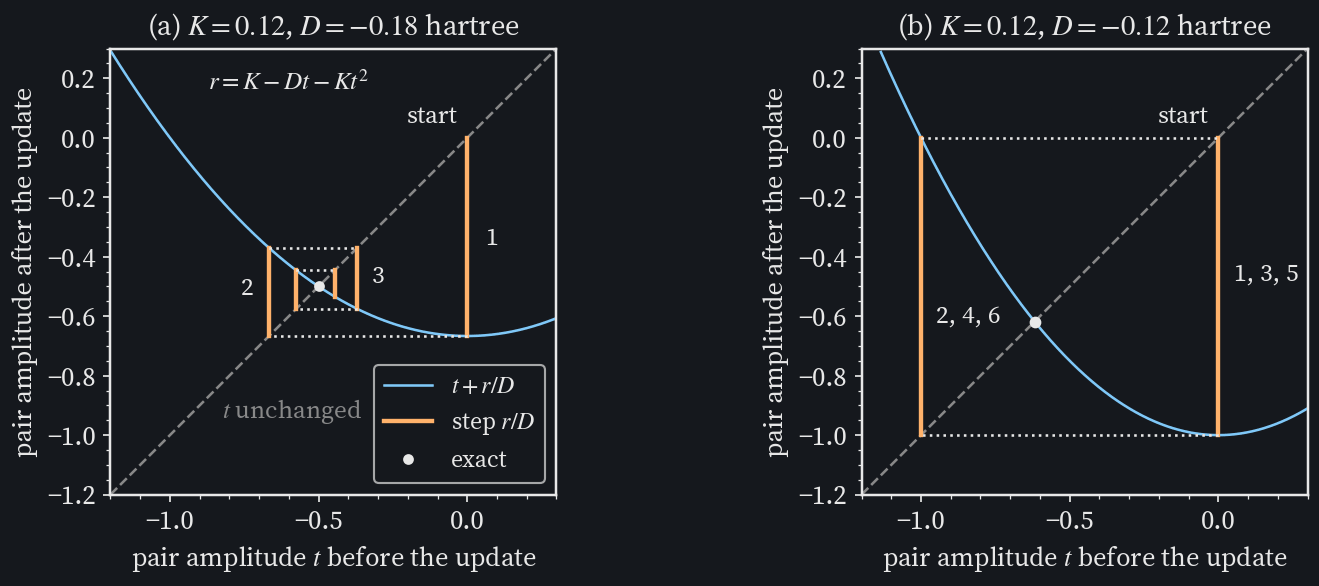

The figure follows one electron pair in a two-configuration model. Its amplitude $t$ is the coefficient of the doubly excited configuration divided by that of the reference, $K$ couples the two, and $-D$ is their energy separation. Each update adds $r/D$, where $r$ is the error left in the amplitude equation.

**1. In panel (a), why does the pair keep changing sides of the white dot?**

Each orange bar ends on the blue curve, and the dotted line carries that value to the diagonal as the next $t$. Near the dot the curve slopes downwards, so an amplitude too far left is sent too far right, and vice versa. The bars shorten because the curve is less steep there than the diagonal.

**2. In panel (b), the pair never settles. Has the exact solution disappeared?**

No: curve and diagonal still cross. With $K/D=-1$, the update is $t\to t^2-1$, whose slope is $2t$. An error shrinks only if the slope's magnitude is below 1, so a crossing at negative $t$ must lie to the right of $-0.5$. Read the dot's position: it fails this test. The solution exists, but the iteration pushes the pair away from it.

**3. Could a slightly different start break the loop in (b)?**

Look at the curve at $t=0$: it is flat. Start at $t=0.1$ instead. The next values are $0.01-1=-0.99$ and $0.9801-1\approx-0.02$. Two updates have cut the deviation from 0.1 to 0.02, so the loop draws the pair back in.

**4. How can the same $r/D$ be made to reach the dot in (b)?**

Stop halfway along each orange bar. From 0 the pair goes to $-0.5$. There the curve reads $-0.75$, so the next half step ends at $-0.625$, and the one after at about $-0.617$. Compare that with the dot. Halving averages the old and new amplitudes, so the slope becomes $(1+2t)/2$, which is small near the crossing. The equation and its solution are untouched; only the route has changed.